Threshold shift from a bivariate normal map of capture and emission barriers

In the charge-trapping theory of bias-temperature instability, defects in the gate dielectric become charged while the gate is stressed and discharge after the stress is removed. This page derives the threshold shift left by a stress of duration t_s followed by a recovery of duration t_r, for defects whose capture and emission barriers are jointly normal. The result is a closed form in the limit where both barrier distributions are broad compared with the thermal energy, together with a bound on its error at finite width.

1. Premises and conventions

P1. Defects. The dielectric holds a fixed number N of independent defects per unit gate area. Each is either neutral or carries one elementary charge q, with the same sign for all. All are neutral when the stress begins.

P2. Bias sequence. A constant stress bias acts for a time t_s, and then a constant recovery bias for a time t_r. The temperature T is the same in both phases. The emission rate is zero during stress, and the capture rate is zero during recovery.

P3. Rates. A neutral defect under stress captures a charge at the rate 1/τ_c. A charged defect in recovery emits it at the rate 1/τ_e. With k the Boltzmann constant,

  τ_c = τ₀ exp(E_c/kT),  τ_e = τ₀ exp(E_e/kT).  (1)

The capture barrier E_c belongs to the stress bias and the emission barrier E_e to the recovery bias. The prefactor τ₀ is common to both processes and to all defects. Neither τ₀ nor the barriers depend on temperature, time or the charge already trapped.

P4. Activation-energy map. The pairs (E_c, E_e) are jointly normal, with means μ_c and μ_e, standard deviations σ_c and σ_e, and correlation coefficient ρ, where −1 < ρ < 1. The reduced barriers

  x = (E_c − μ_c)/σ_c,  y = (E_e − μ_e)/σ_e  (2)

then have the probability density

  φ₂(x, y; ρ) = exp[−(x² − 2ρxy + y²)/(2w²)] / (2πw),  w = √(1 − ρ²).  (3)

This density covers the whole plane. A negative barrier is read through (1) as a time constant shorter than τ₀.

P5. Electrostatics. The gate is an ideal conductor and the dielectric has a uniform permittivity ε. The channel responds to the laterally averaged trapped charge, and threshold is reached at a fixed potential and field at the channel surface. The distance z of a defect from the gate is statistically independent of its barriers and has the mean z̄. The symbol ΔV_th denotes the magnitude of the mean threshold shift.

P6. Broad map. The ratios

  θ_c = kT/σ_c,  θ_e = kT/σ_e

are small compared with 1. This premise first enters in section 4.

We write φ(x) = exp(−x²/2)/√(2π) for the standard normal density and Φ for its integral from −∞ to the argument, so that Φ(−x) = 1 − Φ(x). The bivariate distribution function Φ₂(a, b; ρ) is the integral of φ₂ over the quadrant x < a, y < b.

2. Occupancy of one defect

Let p be the probability that a given defect is charged. During stress, P2 and P3 give

  dp/dt = (1 − p)/τ_c.

With p = 0 at the start, the solution at the end of the stress is 1 − exp(−t_s/τ_c). During recovery

  dp/dt = −p/τ_e,

so this value is multiplied by exp(−t_r/τ_e). After both phases

  p = [1 − exp(−t_s/τ_c)] exp(−t_r/τ_e).  (4)

The first factor is the probability of capture during the stress. The second is the probability that the captured charge survives the recovery.

3. Sum over the defects

Consider a sheet of n charged defects per unit area at the distance z from the gate. At threshold the field on the channel side of the sheet is fixed by P5. By Gauss's law the field between the sheet and the gate then changes by qn/ε, and the gate voltage needed for threshold changes in magnitude by qnz/ε. Contributions of different sheets add. Because z is independent of the barriers, the mean of the product zp is the product of the means:

  ΔV_th = A ⟨p⟩,  A = qN z̄/ε.  (5)

Here ⟨p⟩ is the mean of (4) over the map, and A is the shift with every defect charged.

To express p in the reduced barriers, define

  a = [kT ln(t_s/τ₀) − μ_c]/σ_c,  b = [kT ln(t_r/τ₀) − μ_e]/σ_e.  (6)

By (1), kT ln(t_s/τ₀) is the capture barrier of a defect with τ_c = t_s, and a is that barrier in reduced form. Likewise b is the reduced emission barrier of a defect with τ_e = t_r. Inserting E_c = μ_c + σ_c x into (1) gives

  t_s/τ_c = exp{[kT ln(t_s/τ₀) − μ_c − σ_c x]/kT} = exp[(a − x)/θ_c],

and in the same way t_r/τ_e = exp[(b − y)/θ_e]. Equations (4) and (5) become

  ΔV_th = A ∫∫ φ₂(x, y; ρ) K_c(x) K_e(y) dx dy,  (7)

  K_c(x) = 1 − exp{−exp[(a − x)/θ_c]},
  K_e(y) = exp{−exp[(b − y)/θ_e]},

with both integrals over the whole real line. We call (7) the full integral. It rests on P1 to P5.

4. The broad-map limit

Let θ_c and θ_e tend to zero at fixed a and b. For x < a the inner exponential in K_c grows without bound and K_c tends to 1. For x > a it vanishes and K_c tends to 0. By the same argument K_e tends to 0 for y < b and to 1 for y > b. In this limit a defect is charged when τ_c < t_s and τ_e > t_r, and neutral when either inequality is reversed.

The lines x = a and y = b carry no weight, and the integrand of (7) lies between 0 and the integrable function φ₂. The dominated convergence theorem therefore allows the limit to be taken under the integral, and ΔV_th/A tends to

  F(a, b; ρ) = ∫[−∞, a] dx ∫[b, ∞] dy φ₂(x, y; ρ),  (8)

where the brackets hold the limits of integration.

To evaluate F, complete the square in the exponent of (3):

  x² − 2ρxy + y² = w²x² + (y − ρx)².

The density then factorises as

  φ₂(x, y; ρ) = φ(x) · (1/w) φ((y − ρx)/w).  (9)

At fixed x, the second factor is a normal density in y with mean ρx and standard deviation w, and it integrates to 1. The strip x < a, with y unrestricted, thus has the weight Φ(a). The strip consists of two disjoint parts. The part with y < b has the weight Φ₂(a, b; ρ) by definition, and the part with y > b is the region in (8). Hence F = Φ(a) − Φ₂(a, b; ρ), and under P1 to P6

  ΔV_th = A [Φ(a) − Φ₂(a, b; ρ)].  (10)

We call (10) the closed form. The term Φ(a) is the fraction of defects charged during the stress. The term Φ₂ is the fraction charged during the stress and discharged again during the recovery.

5. Dependence on the times and on the correlation

Carrying out the y integral in (8) with the help of (9) leaves a single integral. The density is symmetric in x and y, so the x integral can equally be done first:

  F = ∫[−∞, a] φ(x) Φ((ρx − b)/w) dx
    = ∫[b, ∞] φ(y) Φ((a − ρy)/w) dy.  (11)

Differentiating the first form with respect to its upper limit and the second with respect to its lower limit gives

  ∂F/∂a = φ(a) Φ((ρa − b)/w),
  ∂F/∂b = −φ(b) Φ((a − ρb)/w).  (12)

The shift therefore rises with stress time and falls with recovery time. Both slopes are at most 1/√(2π) in magnitude, since this is the maximum of φ and Φ does not exceed 1.

For the dependence on ρ, direct differentiation of (3) shows that

  ∂φ₂/∂ρ = ∂²φ₂/∂x∂y = φ₂ · [ρ/w² + (x − ρy)(y − ρx)/w⁴].

Integrating the first equality over the quadrant x < a, y < b gives ∂Φ₂/∂ρ = φ₂(a, b; ρ). At ρ = 0 the density is the product φ(x)φ(y), so Φ₂ = Φ(a)Φ(b) there. Integration from that point yields

  Φ₂(a, b; ρ) = Φ(a)Φ(b) + ∫[0, ρ] φ₂(a, b; ρ′) dρ′.  (13)

This evaluates (10) with one integral over a finite interval. For uncorrelated barriers the shift is AΦ(a)Φ(−b), and the surviving fraction Φ(−b) is independent of the stress time. Since φ₂ is positive, raising ρ lowers the shift that remains at given t_s and t_r. Equation (9) shows the reason: for positive ρ the defects with low capture barriers, which are the ones the stress fills, also have a low mean emission barrier ρx.

6. Error at finite width

The full integral can be written as an average of F. Let ξ_c and ξ_e be independent random variables, each with the density exp(−ξ) for ξ > 0, and both independent of the barriers. The probability that ξ_c < t_s/τ_c is the first factor of (4), and the probability that ξ_e > t_r/τ_e is the second. Put U_c = −ln ξ_c and U_e = −ln ξ_e. Taking logarithms turns the two conditions into

  x < a + θ_c U_c,  y > b + θ_e U_e.

These describe the region of (8) with displaced edges. Averaging over x and y first, and over U_c and U_e afterwards, turns (7) into

  ΔV_th = A ⟨F(a + θ_c U_c, b + θ_e U_e; ρ)⟩.  (14)

No use of P6 has been made in (14).

Either variable U has the moment generating function ⟨exp(λU)⟩ = ⟨ξ^(−λ)⟩ = Γ(1 − λ) for λ < 1. The first two derivatives of ln Γ(1 − λ) at λ = 0 give the mean γ = 0.5772, which is Euler's constant, and the variance π²/6. Because U is negative for ξ > 1, its mean magnitude is

  m = γ + 2 ∫[1, ∞] exp(−ξ) ln ξ dξ = γ + 2E₁(1) = 1.016.

The second step is an integration by parts, and E₁ is the exponential integral.

By the slope bounds that follow from (12), displacing the arguments changes F by at most (θ_c|U_c| + θ_e|U_e|)/√(2π). On averaging, the closed form differs from the full integral by at most

  B₁ = A m (θ_c + θ_e)/√(2π).  (15)

The error of first order in θ_c and θ_e can be removed by evaluating F at the mean displacement:

  ΔV_th ≈ A F(a + γθ_c, b + γθ_e; ρ).  (16)

We call (16) the shifted form. By (6), it is the closed form with both times multiplied by exp(γ) = 1.781.

To bound its error, differentiate (12) once more:

  ∂²F/∂a² = −a φ(a) Φ((ρa − b)/w) + (ρ/w) φ(a) φ((ρa − b)/w),
  ∂²F/∂b² = b φ(b) Φ((a − ρb)/w) + (ρ/w) φ(b) φ((a − ρb)/w).

The function |a|φ(a) has its maximum at |a| = 1, so each second derivative is bounded in magnitude by

  M = φ(1) + |ρ|/(2πw).

Now hold U_e fixed in (14) and expand in U_c about γ by Taylor's theorem. The linear term averages to zero, and the mean remainder is at most (M/2) θ_c² π²/6 in magnitude. Repeating the step for U_e, the shifted form differs from the full integral by at most

  B₂ = A (π²/12) M (θ_c² + θ_e²).  (17)

Both bounds hold for all stress and recovery times under P1 to P5.

7. Consequences for lifetime projection

As t_r tends to zero, b tends to −∞ and Φ₂ vanishes. The closed form for the shift at the end of the stress is then AΦ(a). Since ∂a/∂(ln t_s) = θ_c, its local time exponent is

  n_t = ∂(ln ΔV_th)/∂(ln t_s) = θ_c φ(a)/Φ(a).  (18)

The derivative of φ/Φ with respect to a is −φ · (aΦ + φ)/Φ². The factor aΦ + φ is the integral of Φ from −∞ to a and is positive. The exponent therefore falls as the stress continues, and a power law fitted to the local slope overestimates AΦ(a) at later times.

Define the lifetime t_L as the stress time at which the shift, read without recovery, reaches a limit V_L with 0 < V_L < A. Solving AΦ(a) = V_L for a and inverting (6) gives

  t_L = τ₀ exp{[μ_c + σ_c Φ⁻¹(V_L/A)]/kT},  (19)

where Φ⁻¹ is the inverse function of Φ. The shifted form reaches the same limit at exp(−γ) t_L. This factor in time is independent of θ_c, although the corresponding difference in voltage vanishes with θ_c.

8. Numerical illustration: the quasi-permanent component in a SiON transistor

Take a model p-channel transistor with a SiON gate dielectric under negative gate stress. Its defects trap positive charge, so the threshold moves to more negative values by ΔV_th. The slow, quasi-permanent component is represented by one normal map. All of the following parameters are assumed, and the results are those of the model:

  defect density: N = 10¹² cm⁻²
  relative permittivity: ε/ε₀ = 5, with ε₀ the vacuum permittivity
  mean distance from the gate: z̄ = 2 nm
  prefactor: τ₀ = 10⁻¹³ s
  capture barriers: μ_c = 1.6 eV, σ_c = 0.3 eV
  emission barriers: μ_e = 2.0 eV, σ_e = 0.4 eV
  correlation: ρ = 0.6

The device is stressed for t_s = 10⁴ s at T = 400 K. Then kT = 34.5 meV, θ_c = 0.115 and θ_e = 0.0862, and (5) gives A = 72.4 mV. By (1) the median time constants are 1.4 × 10⁷ s for capture and 1.6 × 10¹² s for emission. Defects with a negative barrier make up a fraction of at most Φ(−μ_c/σ_c) + Φ(−μ_e/σ_e) = 3.3 × 10⁻⁷.

Equation (6) gives a = −0.836, so the closed form has a fraction Φ(a) = 0.202 of the defects charged at the end of the stress. The local time exponent (18) at that moment is 0.160.

The table lists ΔV_th in mV during the recovery. The closed and shifted forms are evaluated with (13), and the full integral by numerical integration of (7).

  t_r in s | b | closed (10) | shifted (16) | full (7)
  0 | −∞ | 14.59 | 15.98 | 16.15
  10² | -2.02 | 13.40 | 14.61 | 14.76
  10⁴ | -1.63 | 12.04 | 13.08 | 13.24
  10⁶ | -1.23 | 9.94 | 10.75 | 10.92
  10⁸ | -0.83 | 7.31 | 7.87 | 8.05

The largest deviation of the closed form from the full integral in the table is 1.6 mV, within the bound B₁ = 5.9 mV. For the shifted form it is 0.18 mV, within B₂ = 0.44 mV.

For a limit V_L = 30 mV, equation (19) gives t_L = 2.2 × 10⁶ s, at which the full integral is 31.9 mV. The shifted form gives a lifetime of 1.2 × 10⁶ s, at which the full integral is 30.0 mV.

The shift at the end of the stress bends away from a straight line on logarithmic axes, because the exponent (18) falls as ΔV_th approaches A = 72.4 mV. The figure shows it against t_s at T = 400 K without recovery, together with the power law of exponent n_t = 0.160 that touches the closed form at t_s = 10⁴ s and overestimates it at later times. The shifted form is the same curve moved to times shorter by the factor exp(γ) = 1.781, and it passes close to the values of the full integral at 10⁴ s and at the two lifetimes.

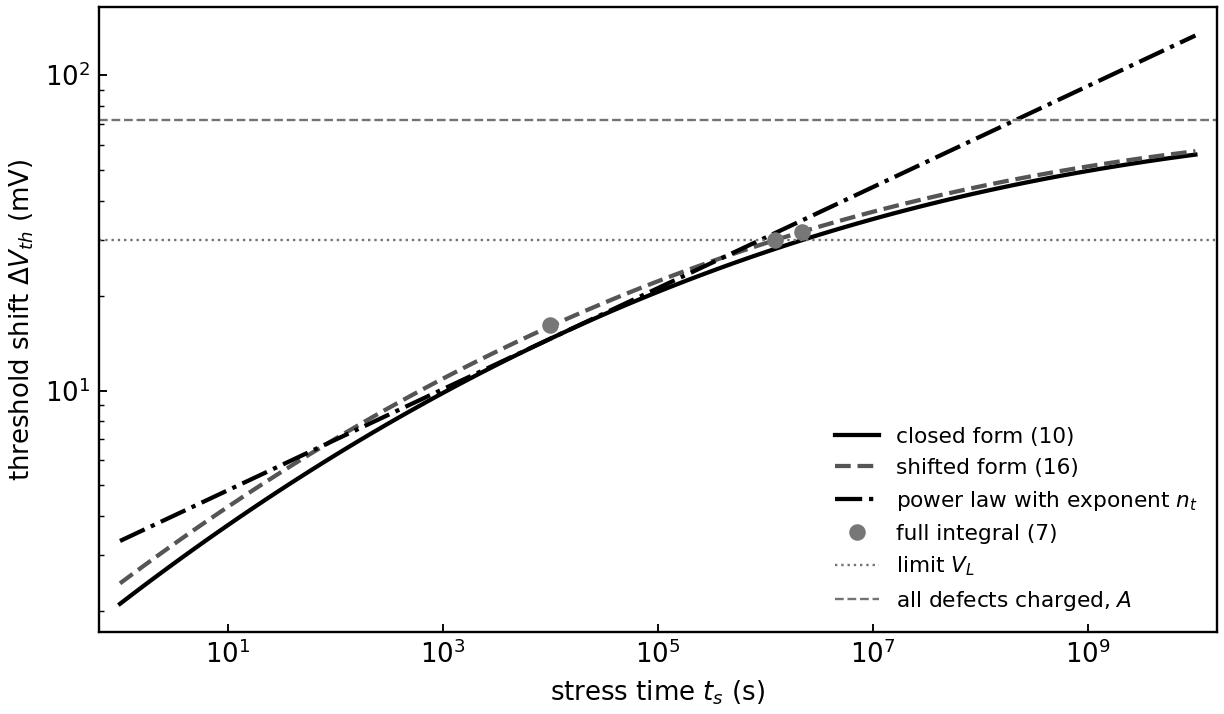

The component is quasi-permanent in the sense that most of it outlasts a recovery as long as the stress: by the closed form, 82 % of the shift remains after 10⁴ s. After 10⁸ s the remaining part is 50 %. Uncorrelated barriers with the same means and widths would leave Φ(−b) = 80 % at that time, so the correlation lowers the remaining shift from 11.6 mV to 7.31 mV.